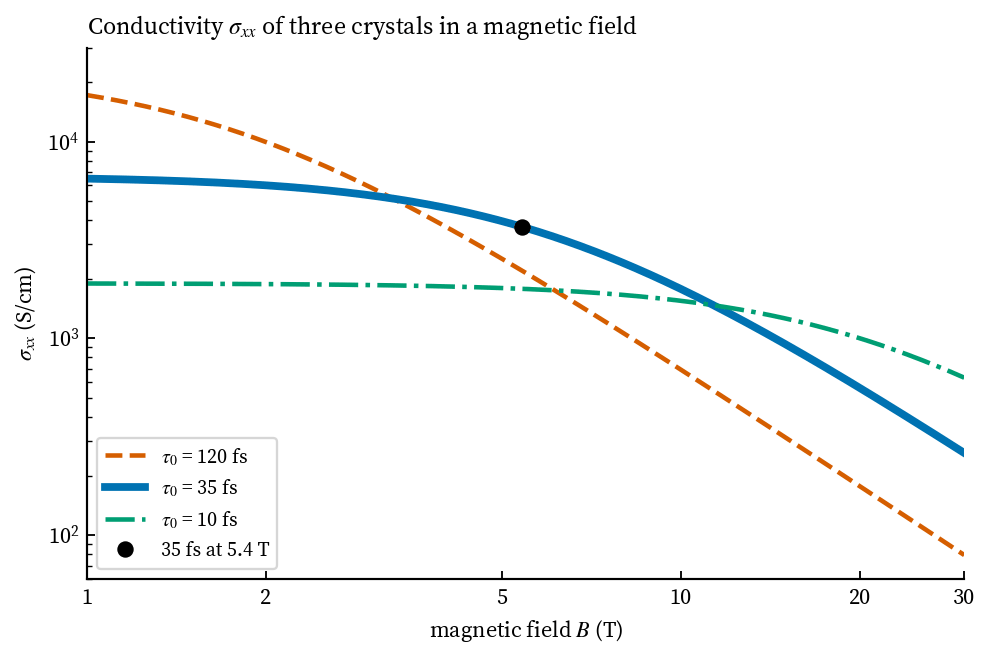

Three model semiconductor crystals at room temperature share the same electron density and the same effective mass, 0.12 of the free-electron mass. They differ only in $\tau_0$, which sets the time between collisions. Each has the highest conductivity $\sigma_{xx}$ somewhere: follow the uppermost line from left to right and it changes from orange to blue to teal. Blue's winning range lies between its two crossings.

**The change:** replace the 35 fs crystal by a cleaner one with $\tau_0 = 70$ fs and leave the other two alone. What happens to the middle crystal's range?

**What the crossings obey**

For electrons with a single collision time $\tau$,

$$\sigma_{xx} = \frac{n e^2 \tau/m}{1+(eB\tau/m)^2},$$

where $n$ is the electron density, $e$ the elementary charge, $m$ the effective mass and $B$ the magnetic field. In weak field, a long $\tau$ helps: electrons accelerate for longer. In strong field, it hurts: electrons circle, and collisions are what let the circles advance along the electric field.

Set the expression equal for two crystals with times $\tau_1$ and $\tau_2$, and the crossing comes out at

$$B_\times = \frac{m}{e\sqrt{\tau_1\tau_2}}.$$

In the calculation behind the figure, $\tau$ grows as the square root of the electron's energy. But the electrons that carry the current have fairly similar energies, so each crystal behaves almost as if it had one time, proportional to its $\tau_0$.

The figure lets you test this. Blue's range ends where it meets teal and begins where it meets orange. In the ratio of those two fields, blue's own time cancels:

$$\frac{B_{\text{end}}}{B_{\text{begin}}} = \sqrt{\frac{120}{10}} \approx 3.5.$$

Read the two crossing fields off the axis and divide them. The rule holds to within reading accuracy.

**Prediction for 70 fs**

- *The middle range moves but does not widen.* Doubling the middle time divides both of its crossing fields by $\sqrt2$. The new range should run from about 2.3 T to about 8 T, the same length on the logarithmic axis as before. The cleaner crystal takes territory from orange and gives up territory to teal.
- *The crossing of orange and teal stays put*, since neither crystal has changed. It should still lie below the middle curve.
- *The new curve is the blue one, slid diagonally.* Doubling $\tau_0$ gives $\sigma_{\text{new}}(B) = 2\,\sigma_{\text{blue}}(2B)$, which holds even with the energy-dependent $\tau$. Every point of the blue curve moves to half its field and twice its conductivity. The black dot, for instance, lands at 2.7 T and about 7400 S/cm.

The last rule also tells you whether the replacement pays at the dot's original field, 5.4 T. Find the blue curve at twice that field, just to the right of the 10 T mark, and double the conductivity you read there. Compare the result with the height of the dot: the cleaner crystal comes out lower.

So the old and new middle curves must cross at a field below 5.4 T. To find it, start from the crossing of blue and orange, near 3.3 T. Exchanging orange's 120 fs for 70 fs shifts that crossing to

$$B_\times \approx 3.3\ \text{T}\times\sqrt{\frac{120}{70}} \approx 4.3\ \text{T}.$$

Below this field the cleaner middle crystal conducts better than the old one, and above it worse.

**Where to test it**

The prediction concerns $\sigma_{xx}$, the current along the electric field when no sideways Hall voltage builds up. A ring-shaped sample with contacts on its inner and outer edges measures this. In a long bar the Hall voltage nearly cancels the bending, and the cleanest crystal would keep the lowest resistance at every field drawn.

The run behind this needed 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
